A gas's second virial coefficient $B(T)$ comes from density measurements: at low pressure the molar volume is $V=RT/p+B$. Throttling measures the temperature change per pressure drop across a valve. The link is the molar enthalpy: since $(\partial H/\partial p)_T=V-T(\partial V/\partial T)_p$, the ideal part cancels and leaves $B-T\,dB/dT$. That is exactly where the tangent to $B(T)$ meets the vertical axis.

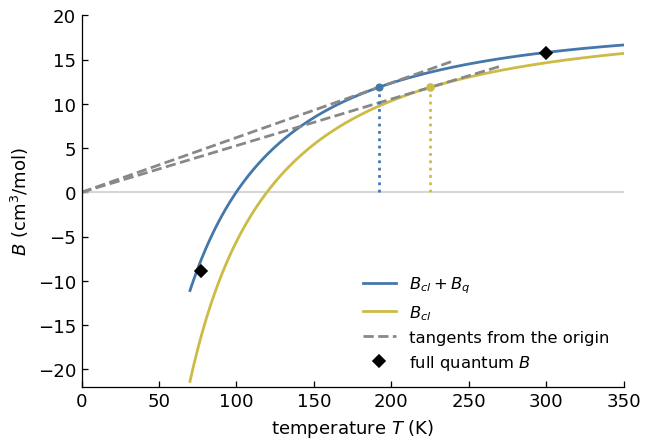

The curves describe a Lennard-Jones model of hydrogen with rough parameters. Attraction makes $B$ negative in the cold; repulsive cores make it positive in the heat.

Throttling conserves enthalpy, so in the low-pressure limit

$$\left(\frac{\partial T}{\partial p}\right)_H=-\frac{b}{C_p},\qquad b=B-T\frac{dB}{dT},$$

where $C_p$ is the molar heat capacity. A dashed line has $b=0$: its point of contact marks the inversion temperature, which the dotted line carries down to the axis. To the right of contact, tangents meet the vertical axis above zero, and the expanding gas warms.

Now compare the curves. Blue adds to the classical $B_{cl}$ the leading quantum correction $B_q$, of order $\hbar^2$. It is positive because it weights the squared intermolecular force. The gap between the curves narrows towards the right, so $B_q$ both lifts $B$ and reduces its slope. Each effect raises $b$. At the yellow contact temperature the blue tangent therefore already has a positive intercept, and blue's own contact must lie at a lower temperature. The two dotted lines show by how much.

The same construction predicts a thermometer reading. Near 300 K, blue climbs from about 14.5 to 16.7 cm³/mol between 250 and 350 K, a slope of 0.022. With $B\approx15.8$ cm³/mol, $b\approx15.8-300\times0.022=9.2$ cm³/mol. Taking $C_p\approx29$ J/(mol K) for hydrogen, a 10 bar pressure drop warms the gas by about 0.3 K.

The black diamonds include all orders in $\hbar$, without exchange. Blue meets the warm one closely but passes above the cold one, so its inversion temperature is a leading-order estimate.